\section*{Feedthrough limit for a zero-phase resonance}

\textbf{Student.} At its natural frequency a damped mass on a spring moves with its velocity in phase with the driving force. How can a capacitor beside the resonator remove every frequency at which current and voltage are in phase?

\textbf{Lecturer.} The terminals carry the sum of two currents, that of the motion and that of the capacitor, and the first can cancel just a limited amount of the second. The general statement is that a resonator of natural frequency $f_0$, motional resistance $R_m$ and high quality factor, shunted by a feedthrough capacitance $C_f$, has frequencies of zero admittance phase only if
\begin{equation}
b \equiv 2\pi f_0 C_f R_m \le \frac12 .
\label{eq:claim}
\end{equation}
We shall solve the smallest model that shows this, for any quality factor, and compare its threshold with \eqref{eq:claim}.

\textbf{Student.} A tuning fork has many modes. What do you keep?

\textbf{Lecturer.} One linear mode with coordinate $x$, for a fork the one in which the tines move in opposition. Its mass $m$, stiffness $k$ and damping coefficient $\gamma$ are positive constants. A small signal voltage $v$ exerts a force $\eta v$, and the displacement sends a charge $\eta x$ through the same terminals. The same real $\eta$ stands in both places, so that the electrical power $v\eta\dot x$ equals the mechanical power delivered. Any effect of a static bias is included in $k$ and $\eta$. All capacitance across the terminals at fixed $x$ is collected in one lossless $C_f>0$. With $i$ the terminal current,
\begin{equation}
m\ddot x+\gamma\dot x+kx=\eta v,\qquad i=\eta\dot x+C_f\dot v .
\label{eq:model}
\end{equation}
Take the steady state with time dependence $e^{j\omega t}$, where $j^2=-1$ and $\omega=2\pi f>0$. Eliminating $x$ gives the admittance $Y=i/v$,
\begin{equation}
Y=j\omega C_f+\frac{1}{R_m+j\omega L_m+1/(j\omega C_m)},
\label{eq:Y}
\end{equation}
with $R_m=\gamma/\eta^2$, $L_m=m/\eta^2$ and $C_m=\eta^2/k$. The phase $\varphi$ of $Y$ is positive when the current leads the voltage.

\textbf{Student.} That is four circuit elements. Could you do with fewer?

\textbf{Lecturer.} Without $C_f$ there is nothing to cancel. Without $L_m$ the motional branch is capacitive at every frequency and cannot cancel it. Without $C_m$ there is no natural frequency, and without $R_m$ the susceptance $\mathrm{Im}\,Y$ of the branch is unbounded, so no limit arises. We keep all four and define
\begin{equation}
\begin{aligned}
\omega_0&=2\pi f_0=\sqrt{k/m}, &
Q&=\frac{\omega_0L_m}{R_m}=\frac{1}{\omega_0C_mR_m},\\
u&=\frac{f}{f_0}, &
\xi&=Q\left(u-\frac1u\right).
\end{aligned}
\label{eq:defs}
\end{equation}
The detuning $\xi$ is the reactance of the motional branch divided by $R_m$. Then
\begin{equation}
R_mY=jbu+\frac{1}{1+j\xi}
=\frac{1}{1+\xi^2}+j\left(bu-\frac{\xi}{1+\xi^2}\right).
\label{eq:scaled}
\end{equation}
The real part is positive, so the phase is zero if and only if the imaginary part vanishes. At $f_0$ the motional current is in phase with the voltage, as your mass on a spring requires, but the total current has $\tan\varphi=b$.

\textbf{Student.} Then I tune above $f_0$, where the branch is inductive, until it cancels the capacitor. Why should I run out of inductive current?

\textbf{Lecturer.} Detuning turns the motional current towards quadrature, but it also reduces its magnitude. The quadrature part obeys
\begin{equation}
\frac{\xi}{1+\xi^2}=\frac12-\frac{(\xi-1)^2}{2(1+\xi^2)}\le\frac12 ,
\label{eq:bound}
\end{equation}
so the branch supplies an inductive susceptance of at most $1/(2R_m)$. Cancellation needs $\xi>0$, hence $u>1$, and then $b<bu\le1/2$. This proves \eqref{eq:claim}. The argument uses two properties of the branch: its series resistance is constant, and its reactance is positive only above $f_0$.

\textbf{Student.} You have shown a necessary condition. The susceptance of the capacitor keeps growing while I tune upwards. How do I know that the curves meet when $b$ is below $1/2$?

\textbf{Lecturer.} For that we solve the model. Put $y=u^2-1$, so that positive frequencies correspond to $y>-1$ and $\xi=Qy/u$. The imaginary part of \eqref{eq:scaled} becomes
\begin{equation}
R_m\,\mathrm{Im}\,Y=u\,[\,b-g(y)\,],\qquad
g(y)=\frac{Qy}{1+y+Q^2y^2}.
\label{eq:g}
\end{equation}
The growth with frequency has come out as the common factor $u$. The denominator of $g$ is positive for $y>-1$, so a solution of $g(y)=b$ must have $y>0$. On that side $g$ starts from zero, returns to zero as $y\to\infty$, and satisfies
\begin{equation}
\frac{Q}{2Q+1}-g(y)=\frac{Q\,(Qy-1)^2}{(2Q+1)(1+y+Q^2y^2)} .
\label{eq:square}
\end{equation}
Its maximum is therefore $Q/(2Q+1)$, reached at $y=1/Q$. The model has a frequency of zero phase if and only if
\begin{equation}
b\le b_c=\frac{Q}{2Q+1}.
\label{eq:bc}
\end{equation}

\textbf{Student.} And where are those frequencies?

\textbf{Lecturer.} Clearing the denominator in $g(y)=b$ gives a quadratic,
\begin{equation}
bQ^2y^2-(Q-b)\,y+b=0 ,
\label{eq:quad}
\end{equation}
whose roots for $b\le b_c$ are
\begin{equation}
y_\pm=\frac{Q-b\pm\sqrt{(Q-b)^2-4b^2Q^2}}{2bQ^2},\qquad
f_\pm=f_0\sqrt{1+y_\pm}.
\label{eq:roots}
\end{equation}
For $b<b_c$ there are two, both above $f_0$. Between them $g>b$ and the phase is negative; outside them it is positive. As $b$ rises they approach each other, and at $b=b_c$ they merge at $f_0\sqrt{1+1/Q}$, where the phase touches zero without changing sign. For $b>b_c$ the current leads at every frequency.

\textbf{Student.} Your threshold is not $1/2$, and your proof of \eqref{eq:claim} made no use of a high $Q$. What is that premise for?

\textbf{Lecturer.} It makes the bound sharp. Since $b_c<1/2$, condition \eqref{eq:claim} is necessary at every $Q$, and the threshold of the model lies below it by the fraction
\begin{equation}
\frac{1/2-b_c}{1/2}=\frac{1}{2Q+1}.
\label{eq:gap}
\end{equation}
In this interval \eqref{eq:claim} is met and yet no zero exists. Take $Q=1$, for which $b_c=1/3$, and $b=2/5$. Equation \eqref{eq:quad} becomes $2y^2-3y+2=0$, which has no real root. The interval closes as $Q$ grows: rearranging \eqref{eq:bc} shows that any given $b<1/2$ admits zero phase once $Q\ge b/(1-2b)$.

\textbf{Student.} Does the high-$Q$ limit also simplify the frequencies?

\textbf{Lecturer.} Let $Q\to\infty$ at fixed $b$ and $\xi$. By \eqref{eq:defs}, $u\to1$, and to leading order $f-f_0=f_0\xi/(2Q)$. Replacing $bu$ by $b$ in \eqref{eq:scaled} and dividing the imaginary part by the real part gives
\begin{equation}
\tan\varphi=b\,(1+\xi^2)-\xi .
\label{eq:tan}
\end{equation}
This parabola vanishes at
\begin{equation}
\xi_\pm=\frac{1\pm\sqrt{1-4b^2}}{2b},\qquad
f_\pm-f_0\simeq\frac{f_0\,\xi_\pm}{2Q}.
\label{eq:highQ}
\end{equation}
The $\xi_\pm$ are the limits of $Qy_\pm$ from \eqref{eq:roots}, and they are real if and only if \eqref{eq:claim} holds. At either zero the terminals present the resistance $R_m(1+\xi_\pm^2)$. At $b=1/2$ the roots merge at $\xi=1$, and this resistance is $2R_m$.

\textbf{Student.} How much capacitance does that allow in a definite case?

\textbf{Lecturer.} Describe a silicon tuning fork with $f_0=32$~kHz and $R_m=500$~k$\Omega$ by this one-mode model. The general statement requires
\begin{equation}
C_f\le\frac{1}{4\pi f_0R_m}=4.97359\ \mathrm{pF}.
\label{eq:Clim}
\end{equation}
For the threshold of the model we need a quality factor, so assume $Q=10000$; the results that follow are those of the model with this value. Then $C_m=0.995$~fF, and \eqref{eq:bc} puts the threshold at $C_f=4.97334$~pF, lower than \eqref{eq:Clim} by 50.0 parts per million. At that capacitance the two zeros merge 1.60~Hz above $f_0$. For three assumed feedthrough capacitances the offsets from $f_0$, in hertz, are as follows.

\begin{center}
\begin{tabular}{cccccc}
\hline
 & & \multicolumn{2}{c}{$f_- - f_0$} & \multicolumn{2}{c}{$f_+ - f_0$}\\
$C_f$ (pF) & $b$ & Eq.~\eqref{eq:roots} & Eq.~\eqref{eq:highQ} & Eq.~\eqref{eq:roots} & Eq.~\eqref{eq:highQ}\\
\hline
1 & 0.101 & 0.16251 & 0.16251 & 15.749 & 15.753\\
4 & 0.402 & 0.80717 & 0.80713 & 3.1714 & 3.1717\\
6 & 0.603 & none & none & none & none\\
\hline
\end{tabular}
\end{center}

In each of the four pairs, the closed form and the high-$Q$ form agree to better than one part in a thousand.

\textbf{Student.} In the last row the fork is driven by the same force as in the first. Surely the resonance is still there?

\textbf{Lecturer.} It is. The first equation of \eqref{eq:model} does not contain $C_f$, so at a given drive voltage the motion is the same in all three rows. The magnitude of the current also keeps a peak and a dip. In the high-$Q$ limit \eqref{eq:scaled} gives
\begin{equation}
\left|R_mY-\left(\tfrac12+jb\right)\right|=\tfrac12 ,
\label{eq:circle}
\end{equation}
a circle of radius $1/2$ whose centre lies at the height $b$ above the real axis. Feedthrough lifts the circle without changing its size, and for $b>1/2$ the circle no longer reaches the axis. Its greatest and least distances from the origin are
\begin{equation}
R_m|Y|_{\max,\min}=\sqrt{b^2+\tfrac14}\pm\tfrac12 ,
\label{eq:mag}
\end{equation}
which for 6~pF are 1.28 and 0.283. The lowest phase follows from the vertex of the parabola \eqref{eq:tan}, at $\xi=1/(2b)$:
\begin{equation}
\tan\varphi_{\min}=b-\frac{1}{4b}.
\label{eq:phimin}
\end{equation}
For 6~pF this is $\varphi_{\min}=10.7^\circ$. A readout of the magnitude finds the resonance, while a readout that seeks zero admittance phase has no frequency to settle on.

Compare the phase of the full admittance \eqref{eq:scaled} below, at and above the threshold, plotted against $f-f_0$ with $f_0=32$~kHz, $R_m=500$~k$\Omega$ and $Q=10000$ held fixed. For 4~pF the curve crosses zero twice, 0.807~Hz and 3.17~Hz above $f_0$, and at the threshold of 4.97~pF it only touches zero, 1.60~Hz above $f_0$. For 6~pF the dip is still there, but it stays above the line $\varphi=0$.

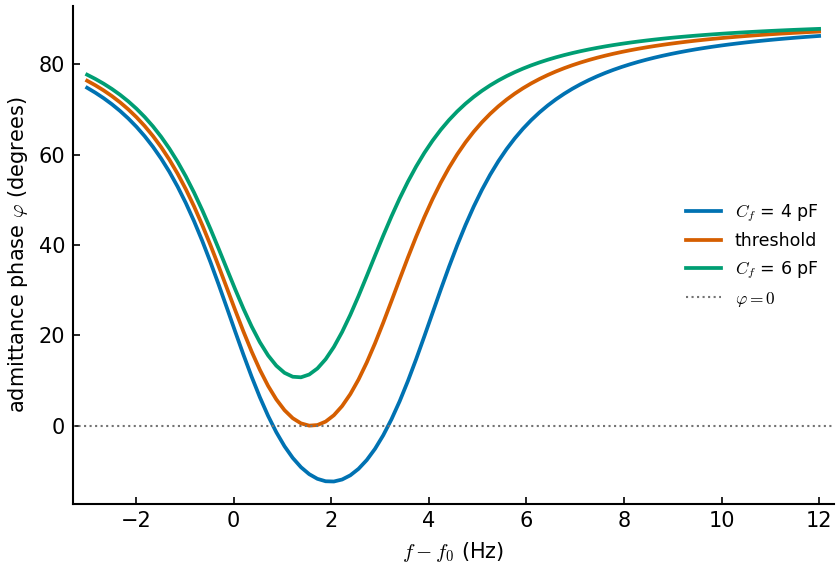

\textbf{Student.} Then may I work just below the limit at no cost?

\textbf{Lecturer.} The cost is phase slope. At a zero of the phase, $d\varphi/d\xi=2b\xi-1$ by \eqref{eq:tan}, and $d\xi/df=2Q/f_0$ in the same limit. At the lower zero, therefore,
\begin{equation}
\left.\frac{d\varphi}{df}\right|_{f_-}=-\frac{2Q}{f_0}\sqrt{1-4b^2}.
\label{eq:slope}
\end{equation}
The magnitude of the slope is 35.8 degrees per hertz as $C_f\to0$, 35.1 at 1~pF and 21.3 at 4~pF. To first order, a phase error in the readout shifts the indicated frequency by that error divided by the slope. Feedthrough multiplies this shift by $1/\sqrt{1-4b^2}$, which grows without bound as $b\to1/2$.

\textbf{Student.} One thing still bothers me. Condition \eqref{eq:claim} does not contain $Q$. Would less damping not rescue the last row?

\textbf{Lecturer.} It would, because $R_m=\gamma/\eta^2$ contains the damping. Raising $Q$ at fixed $f_0$ and $R_m$ narrows the resonance and leaves $b$ unchanged. Lowering $\gamma$ at fixed $m$, $k$ and $\eta$ raises $Q$ and lowers $R_m$ together. In that case the fixed quantity is the ratio $r=C_f/C_m$, and \eqref{eq:defs} gives $b=r/Q$. Condition \eqref{eq:bc} becomes $Q^2-2rQ-r\ge0$, or
\begin{equation}
Q\ge r+\sqrt{r^2+r},
\label{eq:Qmin}
\end{equation}
whereas \eqref{eq:claim} reads $Q\ge2r$. For 6~pF the ratio is $r=6032$, so zero phase returns when $Q$ reaches 12064, at which point $R_m$ has fallen to 414~k$\Omega$. Alternatively, keep $m$, $k$ and $\gamma$ fixed and strengthen the coupling. Then $Q$ is unchanged and $b\propto1/\eta^2$, so zero phase returns when $\eta$ has been multiplied by $\sqrt{b/b_c}=1.10$.